# Stopping distance of a metal microfragment in rarefied buffer gas

A metal fragment flying from an extreme-ultraviolet source towards its collector mirror loses momentum to the buffer gas. Consider a spherical fragment that is small compared with the mean free path of the gas, slow compared with the thermal motion of the molecules, and specularly reflecting. Its stopping distance is

$$
L=\frac{\rho_p\,a\,v_0}{\rho_g\,\bar u},\qquad \bar u=\sqrt{\frac{8k_BT}{\pi m}} .
$$

Here $a$ is the radius of the fragment, $\rho_p$ its mass density and $v_0$ its initial speed. The gas has mass density $\rho_g$, temperature $T$ and molecular mass $m$. The speed $\bar u$ is the **mean** thermal speed, that is, the average magnitude of the molecular velocity. The derivation finds the momentum delivered by one molecule, sums it over the gas and over the sphere, and then integrates the equation of motion.

## Premises and conventions

1. **Gas.** The buffer gas is ideal, uniform and at rest, with number density $n$, so that $\rho_g=nm$ and its pressure is $p=nk_BT$. Its velocities follow the Maxwell distribution.
2. **Free molecular flow.** The radius is much smaller than the mean free path $\lambda$. The limit $a/\lambda\to0$ is taken, in which the molecules arriving at the fragment have the undisturbed Maxwell distribution.
3. **Specular reflection.** In the frame of the surface, an impact reverses the normal component of a molecule's velocity and leaves the tangential component unchanged.
4. **Heavy fragment.** The fragment's mass $M$ is much larger than $m$, so its recoil during a single impact is neglected. Its velocity is also treated as constant while a molecule crosses a distance of order $a$. The many impacts are replaced by their mean force.
5. **Constant fragment.** Radius and mass do not change during the flight, and no force other than gas drag acts.
6. **Slow motion.** The speed $v$ of the fragment is much smaller than $\bar u$.

The fragment moves along $+z$. A point on its surface has the outward unit normal $\hat{\mathbf e}$, and $\theta$ is the angle between $\hat{\mathbf e}$ and the $z$ axis. The front of the sphere is at $\theta=0$ and the rear at $\theta=\pi$.

## Step 1: momentum from one impact

Let $w>0$ be the speed at which a molecule approaches a surface element along the inward normal, measured relative to that element. Before impact the normal momentum of the molecule is $-mw\,\hat{\mathbf e}$. After specular reflection it is $+mw\,\hat{\mathbf e}$. The tangential momentum is the same before and after.

The molecule therefore gains $+2mw\,\hat{\mathbf e}$. By conservation of momentum the fragment gains

$$
\Delta\mathbf p=-2mw\,\hat{\mathbf e}.
$$

This push points inward, towards the centre of the sphere. Specular reflection thus produces a normal pressure and no shear stress.

## Step 2: pressure on a moving surface element

Let $s$ be the inward normal component of a molecule's velocity in the frame of the gas. Each Cartesian component of a Maxwell distribution is Gaussian, so $s$ has the probability density

$$
g(s)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-s^2/(2\sigma^2)},\qquad \sigma^2=\frac{k_BT}{m}.
$$

The surface element moves outward along its own normal at the speed

$$
b=v\cos\theta .
$$

On the front half $b$ is positive and the surface advances into the gas. On the rear half $b$ is negative and the surface retreats. The relative approach speed is $w=s+b$, and its probability density is $g(w-b)$.

Rotation of the sphere would not change this result. It adds a surface velocity perpendicular to the radius, hence perpendicular to $\hat{\mathbf e}$, and leaves $w$ unchanged.

During a time $dt$, molecules with approach speed $w$ reach an area $dA$ from a volume $w\,dt\,dA$. Their number is $n\,g(w-b)\,dw\;w\,dt\,dA$. Each one delivers the inward momentum $2mw$. Dividing the sum by $dt\,dA$ gives the pressure

$$
P(b)=2\rho_g\int_0^\infty w^2\,g(w-b)\,dw .
$$

One factor $w$ comes from the rate of impacts and the other from the momentum per impact. The lower limit is zero because molecules with $w<0$ move away from the surface.

## Step 3: expansion for a slow surface

Substituting $w=s+b$ moves the dependence on $b$ into a polynomial and the lower limit:

$$
P(b)=2\rho_g\int_{-b}^{\infty}(s+b)^2g(s)\,ds .
$$

Differentiate with respect to $b$. The contribution from the moving limit vanishes in the first two derivatives, because the integrand contains a factor $s+b$ that is zero at $s=-b$. Hence

$$
P'(b)=4\rho_g\int_{-b}^{\infty}(s+b)g(s)\,ds,
$$

$$
P''(b)=4\rho_g\int_{-b}^{\infty}g(s)\,ds,\qquad
P'''(b)=4\rho_g\,g(b).
$$

The last expression uses $g(-b)=g(b)$.

At $b=0$ the pressure contains half of the Gaussian second moment:

$$
P(0)=2\rho_g\,\frac{\sigma^2}{2}=\rho_g\sigma^2=nk_BT=p .
$$

A surface at rest thus feels the ordinary gas pressure, which confirms the factor 2 from specular reflection.

The first derivative requires the integral

$$
\int_0^\infty s\,g(s)\,ds=\frac{\sigma}{\sqrt{2\pi}} .
$$

The mean thermal speed follows from the distribution of the velocity magnitude $c$:

$$
\bar u=\int_0^\infty c\;\frac{4\pi c^2}{(2\pi\sigma^2)^{3/2}}\,e^{-c^2/(2\sigma^2)}\,dc
=\sqrt{\frac{8}{\pi}}\,\sigma=\frac{4\sigma}{\sqrt{2\pi}} .
$$

Comparing the two results gives

$$
P'(0)=\frac{4\rho_g\sigma}{\sqrt{2\pi}}=\rho_g\bar u .
$$

To first order in the surface speed, the pressure is therefore

$$
P(\theta)\simeq p+\rho_g\bar u\,v\cos\theta .
$$

It is raised on the front half and lowered on the rear half. This difference produces the drag.

## Step 4: drag on the whole sphere

The pressure pushes along $-\hat{\mathbf e}$, whose $z$ component is $-\cos\theta$. The force along the direction of motion is

$$
F_z=-\int P(\theta)\cos\theta\,dA,\qquad dA=2\pi a^2\sin\theta\,d\theta .
$$

The constant term $p$ contributes nothing, since $\int_0^\pi\cos\theta\sin\theta\,d\theta=0$. The linear term contributes

$$
F_z=-2\pi a^2\rho_g\bar u\,v\int_0^\pi\cos^2\theta\sin\theta\,d\theta .
$$

With $\mu=\cos\theta$ the remaining integral is $\int_{-1}^{1}\mu^2d\mu=2/3$. The drag law is therefore

$$
F_z=-\gamma v,\qquad \gamma=\frac{4\pi}{3}\,a^2\rho_g\bar u .
$$

The drag coefficient $\gamma$ is proportional to the surface area of the sphere.

## Step 5: equation of motion and stopping distance

The mass of the fragment is $M=\tfrac{4\pi}{3}a^3\rho_p$. Newton's second law gives

$$
M\frac{dv}{dt}=-\gamma v .
$$

The common factor $4\pi a^2/3$ cancels in the ratio

$$
\tau=\frac{M}{\gamma}=\frac{\rho_p\,a}{\rho_g\,\bar u} .
$$

With $v(0)=v_0$ and $x(0)=0$, integration yields

$$
v(t)=v_0e^{-t/\tau},\qquad
x(t)=v_0\tau\left(1-e^{-t/\tau}\right).
$$

The stopping distance is the limit of $x(t)$ for $t\to\infty$:

$$
\boxed{L=v_0\tau=\frac{\rho_p\,a\,v_0}{\rho_g\,\bar u}}
$$

Eliminating time between the two solutions gives a useful form for estimating the speed at a surface a distance $x$ from the starting point:

$$
v(x)=v_0\left(1-\frac{x}{L}\right),\qquad 0\le x<L .
$$

The speed falls linearly with distance. Half the initial speed remains after half the stopping distance, which the fragment reaches at $t=\tau\ln2$.

The time $\tau$ also gives a criterion for the premise of nearly constant velocity during a molecular passage. A molecule crosses a distance $a$ in a time of order $a/\bar u$, and

$$
\frac{a/\bar u}{\tau}=\frac{\rho_g}{\rho_p}.
$$

The premise therefore requires the gas to be much less dense than the fragment.

## Step 6: error from the finite initial speed

The linear drag law used $v\ll\bar u$. The third derivative found in Step 3 gives a strict bound on the resulting error, with the other premises unchanged.

When the pressure is integrated over the sphere with the weight $\cos\theta$, the part of $P(b)$ that is even in $b$ cancels. What remains is the odd part, $P_o(b)=[P(b)-P(-b)]/2$. It satisfies

$$
P_o(0)=0,\quad P_o'(0)=\rho_g\bar u,\quad P_o''(0)=0,\quad P_o'''(b)=4\rho_g g(b).
$$

Taylor's theorem with integral remainder gives, for $b\ge0$,

$$
P_o(b)=\rho_g\bar u\,b+\int_0^b\frac{(b-t)^2}{2}\,4\rho_g\,g(t)\,dt .
$$

The Gaussian satisfies $0<g(t)\le g(0)$, and $4g(0)=\bar u/\sigma^2$. Since $\int_0^b(b-t)^2dt/2=b^3/6$, it follows that

$$
\rho_g\bar u\,b\;\le\;P_o(b)\;\le\;\rho_g\bar u\,b\left(1+\frac{b^2}{6\sigma^2}\right).
$$

Let $D(v)$ be the magnitude of the drag without the linear approximation. The front and rear halves contribute equally to the odd part, so

$$
D(v)=4\pi a^2\int_0^1\mu\,P_o(v\mu)\,d\mu .
$$

Inserting the bounds requires $\int_0^1\mu^2d\mu=1/3$ and $\int_0^1\mu^4d\mu=1/5$. The result is

$$
\gamma v\le D(v)\le\gamma v\,[1+\varepsilon(v)],\qquad
\varepsilon(v)=\frac{v^2}{10\sigma^2}=\frac{4v^2}{5\pi\bar u^2}.
$$

The stopping distance with this drag follows from $Mv\,dv/dx=-D(v)$:

$$
L_D=\int_0^{v_0}\frac{Mv}{D(v)}\,dv .
$$

Throughout the flight $\varepsilon(v)\le\varepsilon(v_0)$, and therefore

$$
\frac{L}{1+\varepsilon(v_0)}\le L_D\le L .
$$

The simple formula is thus an upper bound on the stopping distance under the remaining premises. Its error is of second order in $v_0/\bar u$.

The plot below shows the full drag $D(v)$ and its upper bound, both divided by the linear drag $\gamma v$; in this form they depend only on $v/\bar u$. The full drag stays close to the linear law at small speeds and exceeds it by 23 % at $v=\bar u$. The upper bound follows it closely at first and becomes visibly looser at higher speeds.

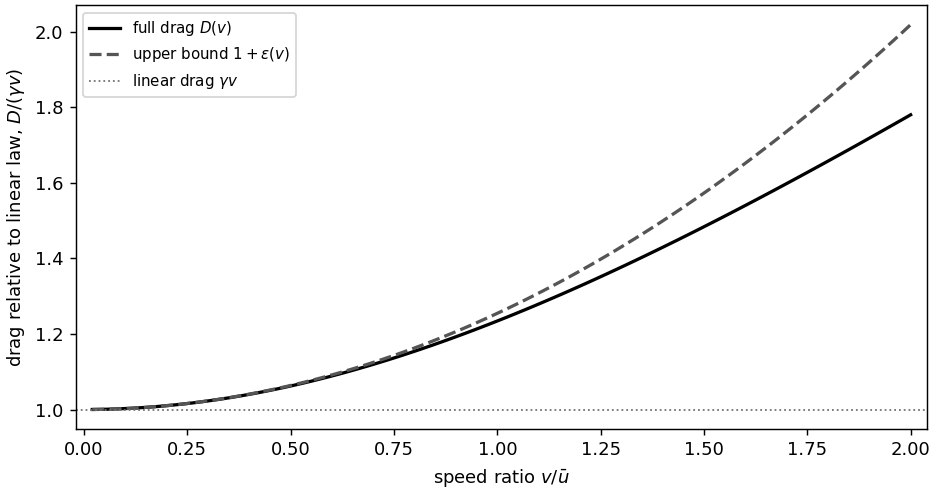

## Step 7: the result in terms of gas pressure

In a chamber calculation the pressure is often more convenient than the gas density. Inserting $\rho_g=pm/(k_BT)$ gives

$$
\rho_g\bar u=p\sqrt{\frac{8m}{\pi k_BT}},\qquad
L=\frac{\rho_p\,a\,v_0}{p}\sqrt{\frac{\pi k_BT}{8m}} .
$$

At fixed temperature, doubling the pressure halves the stopping distance. At fixed pressure, heating the gas lengthens the stopping distance as $\sqrt T$: the density falls as $1/T$, while the mean thermal speed rises as $\sqrt T$.

The definition of thermal speed affects the numerical prefactor. If the root-mean-square speed $u_{\rm rms}=\sqrt{3k_BT/m}$ is used instead of $\bar u$, the same distance reads

$$
L=\sqrt{\frac{3\pi}{8}}\,\frac{\rho_p\,a\,v_0}{\rho_g\,u_{\rm rms}} .
$$

The prefactor is one when the mean speed $\bar u$ is used.

## Numerical illustration: a lithium fragment in hydrogen

A model lithium fragment of radius 500 nm enters molecular hydrogen at 100 m/s. The gas pressure is 100 Pa, and the mass of a hydrogen molecule is 2.016 amu. Three parameters are assumed: a gas temperature of 300 K, a fragment density of 500 kg/m³ and a hard-sphere molecular diameter $d$ of 0.3 nm. The numerical results belong to this model.

**Gas properties.** The ideal-gas law gives a number density of 2.41 × 10²² m⁻³ and a mass density of 8.08 × 10⁻⁵ kg/m³. The mean thermal speed is 1780 m/s.

**Check of the premises.** For a hard-sphere gas in equilibrium, the mean free path is

$$
\lambda=\frac{1}{\sqrt2\,\pi d^2n}.
$$

Its value is 104 µm, so $a/\lambda$ is 0.00483. The speed ratio $v_0/\bar u$ is 0.0563, the density ratio $\rho_g/\rho_p$ is 1.62 × 10⁻⁷, and the mass ratio $m/M$ is 1.28 × 10⁻¹¹. All four ratios are small, as the derivation requires.

**Stopping.** The slowing time is

$$
\tau=\frac{\rho_p a}{\rho_g\bar u},
$$

which evaluates to 1.74 ms. Multiplication by the initial speed gives a stopping distance $L=v_0\tau$ of **17.4 cm**.

**Finite-speed error.** The bound $\varepsilon(v_0)$ is 8.08 × 10⁻⁴. With the drag not linearised, the stopping distance therefore lies between 17.412 cm and 17.426 cm.